## Fermi-level enhancement of the regrowth velocity

### 1. Premises and conventions

In solid-phase regrowth an amorphous layer crystallises at a planar interface that advances with speed $v$. The speed in intrinsic material at the same temperature is $v_i$. Electron energies count upward and are referred to the conduction band edge $E_c$ of the crystal. The Fermi level is $E_F$, and its value in intrinsic material is $E_{Fi}$. The derivation rests on four premises.

1. Regrowth is carried by interface defects that are either neutral or singly negative, with areal densities $N_0$ and $N_-$. Each defect advances the interface at the same rate in both charge states, so that
$$v = M\,(N_0+N_-), \tag{1}$$
with the same factor $M$ in doped and intrinsic material.
2. The defects form and vanish in thermal equilibrium and occupy a small fraction of the $N_s$ available sites per area. Doping does not change the formation free energy of the neutral defect.
3. The defects exchange electrons with the crystal, whose bands are flat up to the interface. The Fermi level at the defects is therefore that of the bulk crystal.
4. Doping changes neither the band edges, nor the densities of states, nor the defect level relative to $E_c$.

The charge ratio follows from the partition sum of one site. Let $Z_0$ and $Z_-$ be the degeneracies of the two charge states, and $F_0$ and $F_-$ their free energies without the degeneracy terms. The negative defect holds one more electron, taken from a reservoir at $E_F$, so its formation costs $F_--E_F$. Hence

$$\Xi = 1 + Z_0e^{-F_0/kT} + Z_-e^{-(F_--E_F)/kT}, \tag{2}$$

where the first term belongs to a site without a defect. Each density is $N_s$ times its own term divided by $\Xi$. In the ratio $\Xi$ cancels:

$$\frac{N_-}{N_0} = g\,e^{(E_F-E_m)/kT},\qquad g=\frac{Z_-}{Z_0},\qquad E_m=F_--F_0. \tag{3}$$

Here $E_m$ is the defect level and $g$ its degeneracy factor. For small occupation $\Xi$ tends to one, and $N_0 = N_sZ_0e^{-F_0/kT}$ does not depend on $E_F$.

**Model crystal.** The numerical setting is an n-type model of arsenic-doped silicon with a donor density $N_D$ of 5 × 10¹⁹ cm$^{-3}$ at 600 °C, which is 873.15 K. All donors are taken as ionised, and the charge of the interface defects is left out of the bulk neutrality condition. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Band gap $E_g$ at the anneal temperature | 0.95 eV |
| Effective density of states $N_b$, the same for both bands | 1.5 × 10²⁰ cm$^{-3}$ |
| Depth of the defect level, $E_c-E_m$ | 0.2 eV |
| Degeneracy factor $g$ | 0.5 |

The value of $g$ corresponds to a neutral defect with one unpaired spin, $Z_0=2$, and a negative defect with paired spins, $Z_-=1$. All numbers below are results of this model.

With equal densities of states and parabolic bands, electrons and holes balance when $E_F$ lies equally far from both band edges. Thus $E_{Fi}=E_c-E_g/2$. For the doped crystal, let $\eta=(E_F-E_c)/kT$. Neutrality reads

$$N_b\,\mathcal F_{1/2}(\eta)-N_b\,\mathcal F_{1/2}(-\eta-E_g/kT)=N_D, \tag{4}$$

$$\mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{\varepsilon}\,d\varepsilon}{1+e^{\varepsilon-\eta}}. \tag{5}$$

The root is $\eta$ = −0.981. The Fermi level therefore lies 73.8 meV below the conduction band edge.

### 2. A wrong derivation

**This section is wrong. It contains one faulty line, and its result must not be used.**

*Step W1.* Equations (1) and (3) give the speed in doped material:

$$v=MN_0\left[1+g\,e^{(E_F-E_m)/kT}\right]. \tag{W1}$$

*Step W2.* Intrinsic material contains no donors that could charge the defects. Regrowth there is carried by neutral defects, so

$$v_i=MN_0. \tag{W2}$$

*Step W3.* Division removes the unknown product $MN_0$:

$$\left(\frac{v}{v_i}\right)_{\text{wrong}}=1+g\,e^{(E_F-E_m)/kT}. \tag{W3}$$

*Step W4.* With the Fermi level from (4), the model crystal is assigned a velocity ratio of 3.67.

**End of the wrong derivation.**

### 3. The symptom

A ratio of doped to intrinsic velocity must equal one when the doped sample is itself intrinsic. Setting $E_F=E_{Fi}$ in (W3) gives instead

$$\left(\frac{v}{v_i}\right)_{\text{wrong}}=1+b,\qquad b=g\,e^{(E_{Fi}-E_m)/kT}. \tag{6}$$

Since $b$ is positive, the result exceeds one. In the model crystal $b$ = 0.0129, and the undoped sample would regrow at 1.013 times its own speed.

A second symptom appears when acceptors push the Fermi level below $E_{Fi}$. By (3) this removes negative defects, while $N_0$ stays fixed. By (1) the interface must then move more slowly than in intrinsic material. Expression (W3), however, remains above one for every finite $E_F$, so it never predicts a speed below $v_i$.

### 4. The faulty line

The fault is in (W2). The absence of donors places the Fermi level at $E_{Fi}$; it does not empty the defect level. Equation (3), evaluated at $E_{Fi}$, gives

$$\left(\frac{N_-}{N_0}\right)_i=b. \tag{7}$$

The negative share of all regrowth defects in intrinsic material is therefore

$$f=\frac{N_-}{N_0+N_-}\bigg|_i=\frac{b}{1+b}. \tag{8}$$

In the model crystal this share is 1.28 %. Step W1 is correct, and W3 follows correctly from W2. The wrong reference speed is the sole source of the error.

### 5. The mended derivation

The reference speed must contain both charge states. From (1) and (3) at $E_F=E_{Fi}$,

$$v_i=MN_0\left[1+g\,e^{(E_{Fi}-E_m)/kT}\right]. \tag{9}$$

By premise 2 the density $N_0$ is the same in (W1) and (9), and by premise 1 so is $M$. Division gives

$$\boxed{\frac{v}{v_i}=\frac{1+g\,e^{(E_F-E_m)/kT}}{1+g\,e^{(E_{Fi}-E_m)/kT}}} \tag{10}$$

At $E_F=E_{Fi}$ numerator and denominator coincide, and the ratio is one. For $E_F<E_{Fi}$ the numerator is the smaller of the two, and the ratio falls below one. Both symptoms are gone.

The correct curve passes through one at the intrinsic Fermi level and falls below one to its left, whereas the wrong curve stays above one throughout. Plotted are the velocity ratios from (10) and (W3) against $E_F-E_{Fi}$, with the temperature fixed at 600 °C, $E_g$ at 0.95 eV, $E_c-E_m$ at 0.2 eV and $g$ at 0.5.

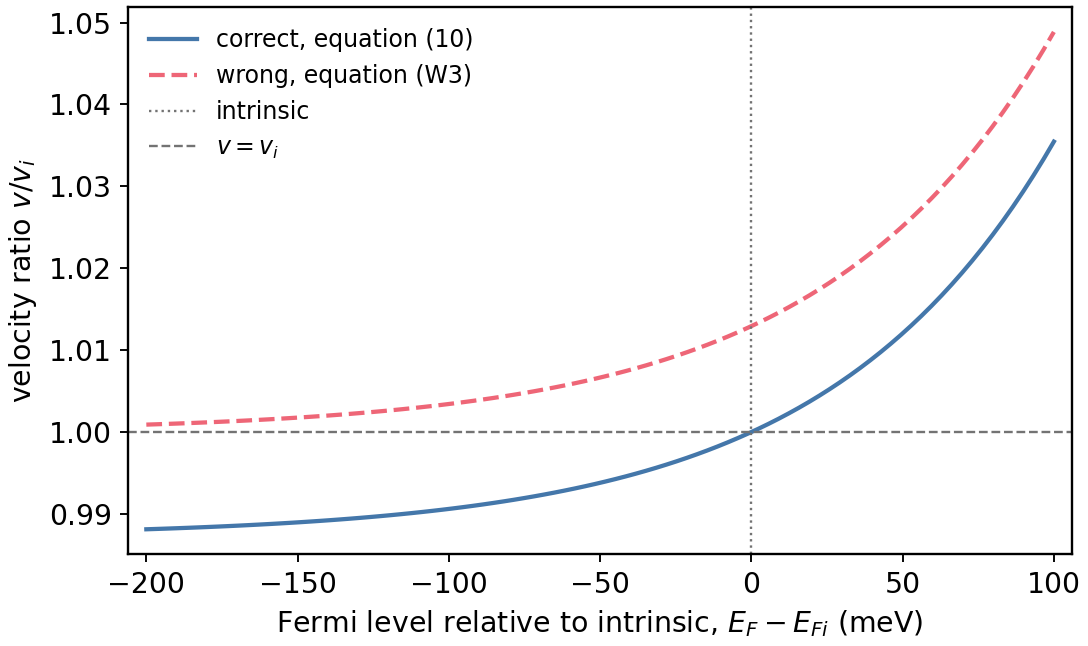

The structure becomes clearer with the abbreviation $y=e^{(E_F-E_{Fi})/kT}$. The exponential in the numerator of (10) is then $by$, and

$$\frac{v}{v_i}=\frac{1+by}{1+b}=(1-f)+f\,y. \tag{11}$$

The velocity ratio is an average of 1 and $y$, weighted with the neutral and negative shares in intrinsic material. In n-type material, where $y>1$, it lies between these two values. Doping multiplies the negative population by $y$ and leaves the neutral population alone.

**Unequal rates.** If the charge states advance the interface at different rates per defect, $M_0$ and $M_-$, equation (1) becomes $v=M_0N_0+M_-N_-$. Factoring out $M_0N_0$ reproduces (10) with $g$ replaced by $gM_-/M_0$. The denominator remains, because the same replacement enters $v_i$.

**Role of the equilibrium premise.** Equation (10) needs a fixed neutral density, not a fixed total density. If $N_0+N_-$ were fixed and the rates were equal, (1) would give $v=v_i$ at every doping. The enhancement comes from the additional defects that form when the negative state becomes cheaper.

### 6. The form linear in carrier density

For nondegenerate electrons the Fermi function in (5) reduces to $e^{\eta-\varepsilon}$, and the integral yields $\mathcal F_{1/2}(\eta)=e^\eta$. By premise 4 the doped and intrinsic crystals share $E_c$ and $N_b$, so

$$n=N_b\,e^{(E_F-E_c)/kT},\qquad n_i=N_b\,e^{(E_{Fi}-E_c)/kT},\qquad \frac{n}{n_i}=y. \tag{12}$$

Insertion into (11) gives the linear law

$$\frac{v}{v_i}=1+f\left(\frac{n}{n_i}-1\right),\qquad f=\frac{b}{1+b}. \tag{13}$$

The line passes through one at $n=n_i$, and its slope is the negative share $f$. The wrong derivation would give $1+b\,n/n_i$. It errs twice: its slope is the charge ratio $b$ instead of the share $f$, and its line misses the intrinsic point.

If the holes are nondegenerate too, $np=n_i^2$. Together with $n-p=N_D$ this yields a quadratic equation, whose positive root is

$$\frac{n}{n_i}=\frac{N_D}{2n_i}+\sqrt{1+\left(\frac{N_D}{2n_i}\right)^2}. \tag{14}$$

For the model crystal $n_i$ = 2.72 × 10¹⁷ cm$^{-3}$, and (14) gives $n/n_i$ = 184. The linear law then predicts $v/v_i$ = 3.34. The full integral (5) gives $y$ = 207 and, through (10), $v/v_i$ = 3.63. At this doping the nondegenerate form therefore underestimates the ratio by 8.1 %. The numbers that follow use (4), (5) and (10).

### 7. Size of the error

Dividing (W3) by (10) gives

$$\frac{(v/v_i)_{\text{wrong}}}{v/v_i}=1+b. \tag{15}$$

The relative error of the velocity ratio is $b$. It depends on temperature, on $g$ and on the position of the defect level relative to $E_{Fi}$, but not on doping. For the model crystal:

| Quantity | Value |
|---|---|
| Correct ratio, equation (10) | 3.63 |
| Wrong ratio, equation (W3) | 3.67 |
| Absolute error | 0.0469 |
| Relative error | 1.29 % |

In this setting the slip changes the ratio by less than the nondegenerate approximation does. The small numerical effect makes it easy to miss at high doping; the intrinsic limit reveals it.

**The enhancement itself.** The error weighs more heavily on the excess over one, which measures the effect of doping. From (W3) and (11),

$$\frac{(v/v_i)_{\text{wrong}}-1}{v/v_i-1}=\frac{(1+b)\,y}{y-1}. \tag{16}$$

As $y$ approaches one from above, this factor grows without bound: the correct excess vanishes, while the wrong one tends to $b$. The following table applies the model to several donor densities at the same temperature.

| $N_D$ (cm$^{-3}$) | $y$ | Correct $v/v_i$ | Wrong $v/v_i$ | Wrong excess / correct excess |
|---|---|---|---|---|
| 10¹⁷ | 1.20 | 1.0026 | 1.0155 | 6.05 |
| 10¹⁸ | 3.94 | 1.0376 | 1.0510 | 1.36 |
| 10¹⁹ | 37.7 | 1.4683 | 1.4873 | 1.04 |
| 5 × 10¹⁹ | 207 | 3.6273 | 3.6742 | 1.02 |

**Dependence on the assumed level.** The depth $E_c-E_m$ is an assumed parameter, and $b$ depends on it exponentially:

$$b=g\,\exp\!\left[\frac{(E_c-E_m)-E_g/2}{kT}\right]. \tag{17}$$

A deeper level is more fully charged in intrinsic material, and the omitted denominator then matters more. At the donor density of 5 × 10¹⁹ cm$^{-3}$ the model gives, for further assumed depths:

| $E_c-E_m$ (eV) | Relative error $b$ (%) | Correct $v/v_i$ | Wrong $v/v_i$ |
|---|---|---|---|
| 0.1 | 0.342 | 1.70 | 1.71 |
| 0.2 | 1.29 | 3.63 | 3.67 |
| 0.3 | 4.89 | 10.6 | 11.1 |
| 0.4 | 18.5 | 33.1 | 39.2 |

The value of $y$ is the same in all rows, because the interface defects do not enter the bulk neutrality condition.

### 8. The error in a level inferred from a velocity ratio

Equation (10) can also be read backwards. Let $r=v/v_i$ be given for n-type material with known $y$. Solving (11) for $b$ gives

$$b=\frac{r-1}{y-r}, \tag{18}$$

and the definition of $b$ then yields the level

$$E_m=E_{Fi}+kT\ln\frac{g}{b}. \tag{19}$$

The denominator in (18) is positive, because the weighted average (11) lies below $y$. The wrong expression (W3) would give $b_{\text{wrong}}=(r-1)/y$, which is smaller. By (19) it places the level too high by

$$\Delta E_m=kT\ln\frac{b}{b_{\text{wrong}}}=kT\ln\frac{y}{y-r}. \tag{20}$$

With the model's own correct ratio as the input $r$, the shift is 1.33 meV. At fixed $y>1$ it increases as $r$ approaches $y$, which by (11) is the limit in which nearly all regrowth defects are negative even in intrinsic material.